## When does etching smooth a line edge?

**Student:** Relaxation smooths edges, so a longer etch should improve every mode.

**Lecturer:** Let $u(y,t)$ be the small displacement of a long edge from a straight line moving at the mean etch rate:
$$\partial_t u=\nu\,\partial_y^2u+\eta,\qquad \langle\eta(y,t)\,\eta(y',t')\rangle=\Gamma\,\delta(y-y')\,\delta(t-t').$$
Here $\nu,\Gamma>0$ are constant, and $\eta$ has zero mean and is independent of the initial edge. With the two-sided spectrum, $\langle u^2\rangle=\int P\,dk/2\pi$, each mode obeys $\dot P=-2\nu k^2P+\Gamma$. Hence, with $P_\infty=\Gamma/(2\nu k^2)$,
$$P-P_0=\left(1-e^{-2\nu k^2t}\right)(P_\infty-P_0).$$
For $k\neq0$ and $t>0$ the first factor is positive. A mode improves if and only if $P_0>P_\infty$, whatever the etch time.

**Student:** That gives a condition, not a wavelength.

**Lecturer:** Then specify the initial edge. The correlation $\sigma^2e^{-|y|/\xi}$ gives $P_0=2\sigma^2\xi/(1+k^2\xi^2)$. Define $L=4\nu\sigma^2/\Gamma$. The condition becomes $k^2\xi(L-\xi)>1$, so for $L>\xi$ the modes with $\lambda<\lambda_c$ improve:
$$\lambda_c=2\pi\sqrt{\xi(L-\xi)}.$$
For $L\le\xi$, none does.

**Student:** Could dimensional analysis have told us that?

**Lecturer:** Partly. Take lengths along the edge ($Y$) and across it ($X$) as independent. Then $[\nu]=Y^2/T$, $[\Gamma]=X^2Y/T$, $[\sigma]=X$ and $[\xi]=Y$. One group remains, so $\lambda_c/\xi=f(L/\xi)$. Time adds the group $\nu t/\xi^2$, which $\lambda_c$ does not use.

For large $\nu$ or $\sigma$, or small $\Gamma$ or $\xi$, we have $L\gg\xi$ and
$$\lambda_c\simeq2\pi\sqrt{L\xi}\left(1-\frac{\xi}{2L}\right).$$
In the opposite regimes the crossover disappears at $L=\xi$. Star the threshold values and expand for $0<\varepsilon\ll1$:

| Varied alone | $\lambda_c$ near threshold |
|---|---|
| $\nu=(1+\varepsilon)\nu_*$ | $2\pi\xi\sqrt{\varepsilon}$ |
| $\sigma=(1+\varepsilon)\sigma_*$ | $2\pi\xi\sqrt{2\varepsilon}\,(1+\varepsilon/4)$ |
| $\Gamma=(1-\varepsilon)\Gamma_*$ | $2\pi\xi\sqrt{\varepsilon}\,(1+\varepsilon/2)$ |
| $\xi=(1-\varepsilon)L$ | $2\pi L\sqrt{\varepsilon}\,(1-\varepsilon/2)$ |

**Student:** So time is irrelevant?

**Lecturer:** It sets the size of the change, not its sign. For $\nu k^2t\ll1$,
$$P-P_0\simeq(\Gamma-2\nu k^2P_0)\,t\,(1-\nu k^2t).$$
For $\nu k^2t\gg1$, $P$ approaches $P_\infty$ with remainder $(P_0-P_\infty)e^{-2\nu k^2t}$. The two regimes meet at $2\nu k^2t=1$, or $\lambda_t=2\pi\sqrt{2\nu t}$.

At fixed $t$, the limits in $k$ are
$$P-P_0\simeq\Gamma t\left[1-k^2(\nu t+L\xi)\right]\quad(k\to0),$$
$$\frac{P}{P_0}\simeq\frac{\xi}{L}\left(1+\frac1{k^2\xi^2}\right)\quad(k\to\infty).$$

**Student:** Numbers, please.

**Lecturer:** Take a model edge. Assume $\sigma=$ 1.5 nm, $\xi=$ 10 nm, $\nu=$ 2 nm²/s, $\Gamma=$ 0.6 nm³/s and $t=$ 20 s. Then $L=$ 30 nm, $\lambda_c=$ 88.9 nm and $\lambda_t=$ 56.2 nm.

| $\lambda$ (nm) | $P_0$ (nm³) | $P$ (nm³) |
|---|---|---|
| 40 | 13.0 | 7.04 |
| 200 | 41.0 | 49.4 |

The shorter mode improves; the longer one roughens.

All three curves cross $P/P_0=1$ at the same wavelength, $\lambda_c$, although the etch times differ: 5 s, 20 s and 80 s. A longer etch lowers the ratio further below $\lambda_c$, until the shortest modes settle at $P_\infty/P_0$, and raises it further above $\lambda_c$. Plotted is $P/P_0$ against $\lambda$, with $\sigma$, $\xi$, $\nu$ and $\Gamma$ held at the values assumed for the model edge.

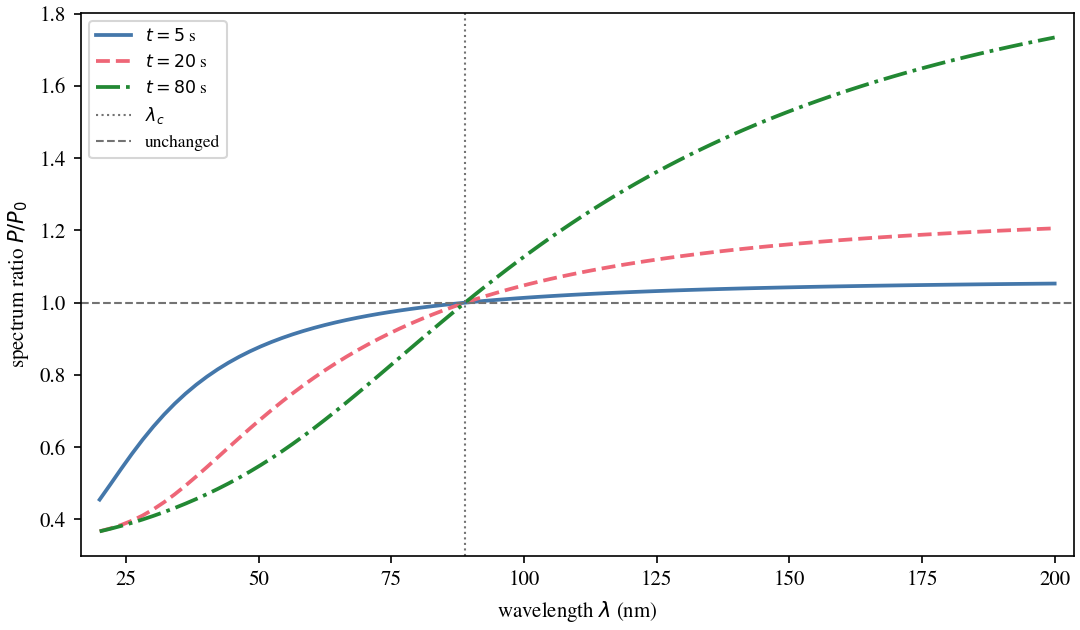

**Student:** Then I'd raise $\xi$ to push $\lambda_c$ up.

**Lecturer:** That works up to $\xi=L/2$, where $\xi(L-\xi)$ peaks. With $\nu$, $\sigma$ and $\Gamma$ fixed, the ceiling is $\lambda_c=\pi L=$ 94.2 nm.